# Soft saturation from a slow minority of sites

## Premises and conventions

I follow a single water dose on an alumina surface that carries methyl groups from the preceding precursor dose. The reaction that I count is

$$\text{Al–CH}_3+\text{H}_2\text{O}\;\rightarrow\;\text{Al–OH}+\text{CH}_4 .$$

My derivation rests on these premises.

1. At $t=0$ the surface holds $N_0$ methyl groups per unit area. Each reaction event removes one of them and leaves one hydroxyl group.
2. The methyl groups fall into two classes. A fraction $1-f$ reacts fast and a fraction $f$ reacts slowly, with $0<f<\tfrac12$, so the slow groups are a minority. Groups do not pass from one class to the other.
3. A remaining group of class $i$ reacts with probability $k_i p\,dt$ in the interval $dt$. Here $p$ is the partial pressure of water at the surface, and $k_1>k_2>0$ are rate constants per unit pressure.
4. Temperature and pressure are uniform over the surface and constant during the dose.
5. The reaction is irreversible, and methyl groups are lost in no other way.
6. In a dose scan, every point starts from a freshly prepared surface with the same $N_0$ and the same $f$.

I write $U(t)$ for the number of methyl groups replaced per unit area, $\theta(t)=U(t)/N_0$ for the relative uptake, and $s(t)=1-\theta(t)$ for the shortfall. The shortfall is therefore the fraction of the initial methyl groups that is still on the surface. All logarithms are natural.

The question is how long the dose has to be for the shortfall to fall to a chosen value $\varepsilon$, and what a scan of shorter doses shows instead.

## From the rate law to the uptake curve

Let $n_i(t)$ be the number of remaining groups of class $i$ per unit area. Premises 2, 3 and 5 give

$$\frac{dn_i}{dt}=-k_i p\,n_i=-\frac{n_i}{\tau_i},\qquad \tau_i=\frac{1}{k_i p}.$$

Since $k_1>k_2$, I have $\tau_1<\tau_2$. Multiplying the equation by $e^{t/\tau_i}$ turns it into

$$\frac{d}{dt}\left(n_i e^{t/\tau_i}\right)=0,$$

so that $n_i(t)=n_i(0)\,e^{-t/\tau_i}$. The initial values are $n_1(0)=(1-f)N_0$ and $n_2(0)=fN_0$. Adding the two classes and dividing by $N_0$ gives the shortfall,

$$s(t)=(1-f)\,e^{-t/\tau_1}+f\,e^{-t/\tau_2},$$

and hence the uptake,

$$\theta(t)=(1-f)\left(1-e^{-t/\tau_1}\right)+f\left(1-e^{-t/\tau_2}\right).$$

Both exponentials in $s$ decrease strictly with time. The shortfall therefore starts at 1, decreases strictly and tends to 0. By continuity, each target $0<\varepsilon<1$ is reached at one time and no other. I call it $t_\varepsilon$, defined by $s(t_\varepsilon)=\varepsilon$.

## The dose time for a target below $f$

Suppose first that the fast part is complete, which means that I drop the term $(1-f)e^{-t/\tau_1}$. The condition on the shortfall becomes

$$f\,e^{-t/\tau_2}=\varepsilon .$$

Dividing by $f$ and taking the logarithm gives the result that I am after,

$$\boxed{\,t_0=\tau_2\ln\frac{f}{\varepsilon}\,,\qquad \varepsilon<f\,}$$

The condition $\varepsilon<f$ makes $t_0$ positive. The fast time $\tau_1$ has dropped out.

I now check what dropping the fast term costs, by comparing $t_0$ with the solution $t_\varepsilon$ of the full equation.

**Lower bound.** The fast term is positive, so $s(t)>f e^{-t/\tau_2}$ at every time. At $t_0$ the right-hand side equals $\varepsilon$, and thus $s(t_0)>\varepsilon$. Because $s$ decreases, the target is reached later:

$$t_\varepsilon>t_0 .$$

The boxed time is therefore a strict lower bound, whatever the ratio of the two time constants.

**Upper bound.** I measure the fast remainder at $t_0$ in units of the target,

$$r=\frac{1-f}{\varepsilon}\,e^{-t_0/\tau_1}=\frac{1-f}{\varepsilon}\left(\frac{\varepsilon}{f}\right)^{\tau_2/\tau_1}.$$

The second form follows from $t_0/\tau_1=(\tau_2/\tau_1)\ln(f/\varepsilon)$. With $t_\varepsilon=t_0+\delta$ and $\delta>0$, the condition $s(t_\varepsilon)=\varepsilon$ reads

$$\varepsilon=\varepsilon\,e^{-\delta/\tau_2}+\varepsilon\, r\,e^{-\delta/\tau_1}.$$

I divide by $\varepsilon$ and rearrange:

$$1-e^{-\delta/\tau_2}=r\,e^{-\delta/\tau_1}<r .$$

For $r<1$ this gives $e^{-\delta/\tau_2}>1-r$, and therefore

$$\delta<-\tau_2\ln(1-r)=\tau_2\ln\left(1+\frac{r}{1-r}\right)\le\tau_2\,\frac{r}{1-r}.$$

The last step uses $\ln(1+z)\le z$ for $z\ge0$. Together the two bounds enclose the dose time:

$$t_0<t_\varepsilon<t_0+\tau_2\,\frac{r}{1-r}\qquad(r<1).$$

If $\tau_1\to0$ while $f$, $\varepsilon$ and $\tau_2$ stay fixed, then $t_0/\tau_1\to\infty$ and $r\to0$. The two bounds meet, and $t_\varepsilon\to t_0$.

**When the fast part counts as complete.** The words now have a measurable meaning, namely $r\le\rho$ for a chosen $\rho<1$. Inserting the definition of $r$ and taking logarithms turns this into a condition on the separation of the two times:

$$\frac{\tau_2}{\tau_1}\ge\frac{\ln\left[(1-f)/(\rho\,\varepsilon)\right]}{\ln(f/\varepsilon)} .$$

As $\varepsilon$ approaches $f$ from below, the denominator tends to zero. The numerator stays positive, because $f<\tfrac12$ and $\rho<1$ give $(1-f)/(\rho f)>1$. The required separation therefore grows without limit as the target approaches $f$, so $\varepsilon<f$ alone does not make $t_0$ a close estimate.

**Targets above $f$.** For $\varepsilon>f$ the boxed formula would give a negative time and does not apply. The full equation then yields

$$(1-f)e^{-t_\varepsilon/\tau_1}=\varepsilon-f e^{-t_\varepsilon/\tau_2}>\varepsilon-f,$$

and hence

$$t_\varepsilon<\tau_1\ln\frac{1-f}{\varepsilon-f}.$$

This bound does not contain $\tau_2$. A loose target is met on the fast time scale, while a target well below $f$ is met on the slow one. The change between the two regimes is what I call soft saturation.

## What the formula says about a dose

Three consequences follow directly from $t_0=\tau_2\ln(f/\varepsilon)$.

First, dividing the permitted shortfall by a factor $m$ adds $\tau_2\ln m$ to the dose, since

$$\tau_2\ln\frac{f}{\varepsilon/m}-\tau_2\ln\frac{f}{\varepsilon}=\tau_2\ln m .$$

Second, halving the slow fraction shortens the dose by $\tau_2\ln2$, as long as the halved fraction still exceeds $\varepsilon$. Halving $\tau_2$ halves the whole dose time.

Third, the pressure enters through $\tau_2=1/(k_2p)$. The product of pressure and time is the exposure, and the required exposure is

$$p\,t_0=\frac{1}{k_2}\ln\frac{f}{\varepsilon}.$$

It does not depend on $p$. Within the premises, twice the water pressure therefore halves the dose time.

The same holds if I relax premise 4 and let the pressure vary in time but not over the surface. The rate equation $dn_i/dt=-k_i p(t)\,n_i$ integrates to

$$n_i=n_i(0)\,e^{-k_iX},\qquad X=\int_0^t p(t')\,dt' .$$

The previous steps then go through with $X$ in place of $t$ and $1/k_i$ in place of $\tau_i$.

## The false plateau at $1-f$

I now look at the uptake in a scan whose doses are long compared with $\tau_1$ but short compared with $\tau_2$. Subtracting $1-f$ from $\theta$ gives

$$\theta(t)-(1-f)=f\left(1-e^{-t/\tau_2}\right)-(1-f)\,e^{-t/\tau_1}.$$

The first term is what the slow class has already contributed, and the second is what the fast class still lacks. Both are small in the intermediate range. To make this quantitative I choose a band of half-width $\eta$ around $1-f$, with $0<\eta<f$.

The slow contribution is at most $\eta$ if $e^{-t/\tau_2}\ge1-\eta/f$, that is, if

$$t\le t_b=-\tau_2\ln\left(1-\frac{\eta}{f}\right).$$

The fast deficit is at most $\eta$ if

$$t\ge t_a=\tau_1\ln\frac{1-f}{\eta}.$$

For $t_a\le t\le t_b$ both terms lie between 0 and $\eta$, so their difference lies between $-\eta$ and $\eta$:

$$|\theta(t)-(1-f)|\le\eta\qquad(t_a\le t\le t_b).$$

Such an interval exists if $t_a<t_b$. Its width on a logarithmic time axis follows from $-\ln(1-z)\ge z$ for $0\le z<1$:

$$\frac{t_b}{t_a}\ge\frac{\tau_2}{\tau_1}\,\frac{\eta/f}{\ln[(1-f)/\eta]} .$$

For fixed $f$ and $\eta$, the lower bound on this ratio grows in proportion to $\tau_2/\tau_1$. The better the two time scales are separated, the longer the uptake stays inside the band.

The level of the plateau can also be read from a limit. At the geometric mean $t=\sqrt{\tau_1\tau_2}$ I set $z=\sqrt{\tau_2/\tau_1}$ and find

$$s=(1-f)\,e^{-z}+f\,e^{-1/z}\;\longrightarrow\;f\qquad(z\to\infty).$$

The uptake there tends to $1-f$. The plateau is false because $\theta$ increases strictly and continues towards 1. A scan that ends inside the band misses a fraction of at least $f-\eta$ of the methyl groups, since $s\ge f-\eta$ there.

Normalising the scan to its own last point hides the gap. If $t$ and the last dose $t_m$ both lie in the interval, then

$$\frac{1-f-\eta}{1-f+\eta}\le\frac{\theta(t)}{\theta(t_m)}\le\frac{1-f+\eta}{1-f-\eta}.$$

For $\eta\ll1-f$ both limits are close to 1. The plateau then appears at full uptake, although a fraction of at least $f-\eta$ has yet to react.

## Why doubling the dose can mislead

A test for saturation is to double the dose and to accept the shorter one if the uptake rises by no more than a tolerance $\eta$. I work out what this test sees once the fast part is complete. With $x=e^{-t/\tau_2}$, the gain on going from $t$ to $2t$ is

$$g=f\left(e^{-t/\tau_2}-e^{-2t/\tau_2}\right)=f\,x(1-x).$$

The product $x(1-x)$ has its maximum $\tfrac14$ at $x=\tfrac12$. The largest gain that the slow class can produce is therefore $f/4$, reached at $t=\tau_2\ln2$. A tolerance $\eta\ge f/4$ cannot detect the slow class at any dose.

For $\eta<f/4$ the equation $f\,x(1-x)=\eta$ has the two roots

$$x_\pm=\frac12\left(1\pm\sqrt{1-\frac{4\eta}{f}}\right).$$

The gain is at most $\eta$ for $x\ge x_+$ and again for $x\le x_-$. In terms of time, the test is passed for

$$t\le-\tau_2\ln x_+\qquad\text{and for}\qquad t\ge-\tau_2\ln x_- .$$

Since $x_-<\tfrac12<x_+$, the first range is a false pass, in which less than half of the slow class has reacted by the time $t$. The second is the late pass, in which more than half has reacted.

The shortfall that remains after the doubled dose is $f x^2$. Relative to the gain it is

$$\frac{f x^2}{f x(1-x)}=\frac{x}{1-x}=\frac{1}{e^{t/\tau_2}-1}.$$

For $t<\tau_2\ln2$ this ratio exceeds 1, so more is still missing than the doubling has added. For $t\ll\tau_2$ it tends to $\tau_2/t$. A small gain at a short dose thus bounds the missing uptake only after multiplication by this large factor.

## Reading the slow part from three long doses

The boxed formula needs $f$ and $\tau_2$. I obtain both from three doses of equal spacing $\Delta$, at $t_1$, $t_1+\Delta$ and $t_1+2\Delta$, all late enough for the fast part to be complete. Let their uptakes per unit area be $U_1$, $U_2$ and $U_3$. The slow class gives

$$U_j=N_0-A\,q^{\,j-1},\qquad A=N_0 f\,e^{-t_1/\tau_2},\qquad q=e^{-\Delta/\tau_2}.$$

The two successive increments are

$$d_1=U_2-U_1=A(1-q),\qquad d_2=U_3-U_2=A\,q(1-q).$$

Their ratio is $d_2/d_1=q$, which yields the slow time constant,

$$\tau_2=\frac{\Delta}{\ln(d_1/d_2)} .$$

Next, $d_1-d_2=A(1-q)^2$ and $d_2^2=A^2q^2(1-q)^2$, so $d_2^2/(d_1-d_2)=A q^2$. This is the amount still missing at the third dose. The full uptake is therefore

$$N_0=U_3+\frac{d_2^2}{d_1-d_2}.$$

In the same way $d_1^2/(d_1-d_2)=A$, and the slow fraction becomes

$$f=\frac{d_1^2}{d_1-d_2}\,\frac{e^{t_1/\tau_2}}{N_0}.$$

With $f$ and $\tau_2$ known, $t_0$ follows for any target below $f$. The true end value $N_0$ comes out of the increments and need not be read from an apparent plateau.

## Numerical illustration: the last methyl groups on cool alumina

I take a model alumina surface at 373 K under water vapour at 10 Pa. For this temperature I assume rate constants $k_1=$ 2 Pa⁻¹ s⁻¹ and $k_2=$ 0.01 Pa⁻¹ s⁻¹, a slow fraction $f=$ 0.08 and an initial density $N_0=$ 5 methyl groups per nm². The results below belong to this model. The target is $\varepsilon=$ 0.01, and I use the same value for the tolerance, $\eta=$ 0.01.

The time constants are $\tau_1=1/(k_1p)=$ 0.0500 s and $\tau_2=1/(k_2p)=$ 10 s. The required dose is

$$t_0=\tau_2\ln\frac{f}{\varepsilon},$$

which gives 20.8 s, or an exposure of 208 Pa s. The bound $\tau_2 r/(1-r)$ on the correction from the fast class is smaller than one nanosecond.

The shortfall first drops to a shoulder near $f$, where it joins the curve of the slow class alone, and it reaches the target only at $t_0$. Both curves are plotted against the dose time on logarithmic axes, with $f=$ 0.08, $\tau_1=$ 0.0500 s and $\tau_2=$ 10 s held fixed.

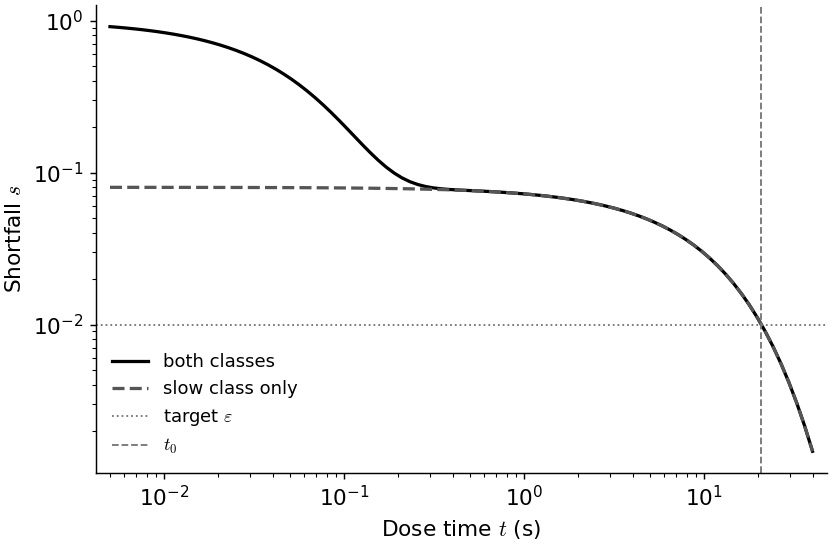

The false plateau lies at $1-f=$ 0.920. The uptake stays within $\eta$ of it from $t_a=$ 0.226 s to $t_b=$ 1.34 s. Three scan points inside this interval, and the required dose, compare as follows.

| Dose time (s) | Uptake $\theta$ | Shortfall $s$ | Methyl groups left (nm⁻²) |
|---|---|---|---|
| 0.25 | 0.9158 | 0.0842 | 0.421 |
| 0.5 | 0.9239 | 0.0761 | 0.381 |
| 1 | 0.9276 | 0.0724 | 0.362 |
| 20.8 | 0.9900 | 0.0100 | 0.0500 |

Doubling the dose from 0.5 s to 1 s raises the uptake by 0.0038, which is below the tolerance, so the test is passed. The shortfall that remains is 19.3 times this gain. For the slow class, the false pass extends to $-\tau_2\ln x_+=$ 1.58 s, and the late pass begins at $-\tau_2\ln x_-=$ 19.2 s.

If I took the plateau for saturation and stopped at 1 s, 0.362 methyl groups per nm² would remain. Removing them down to the target of 0.0500 per nm² takes a dose 20.8 times as long.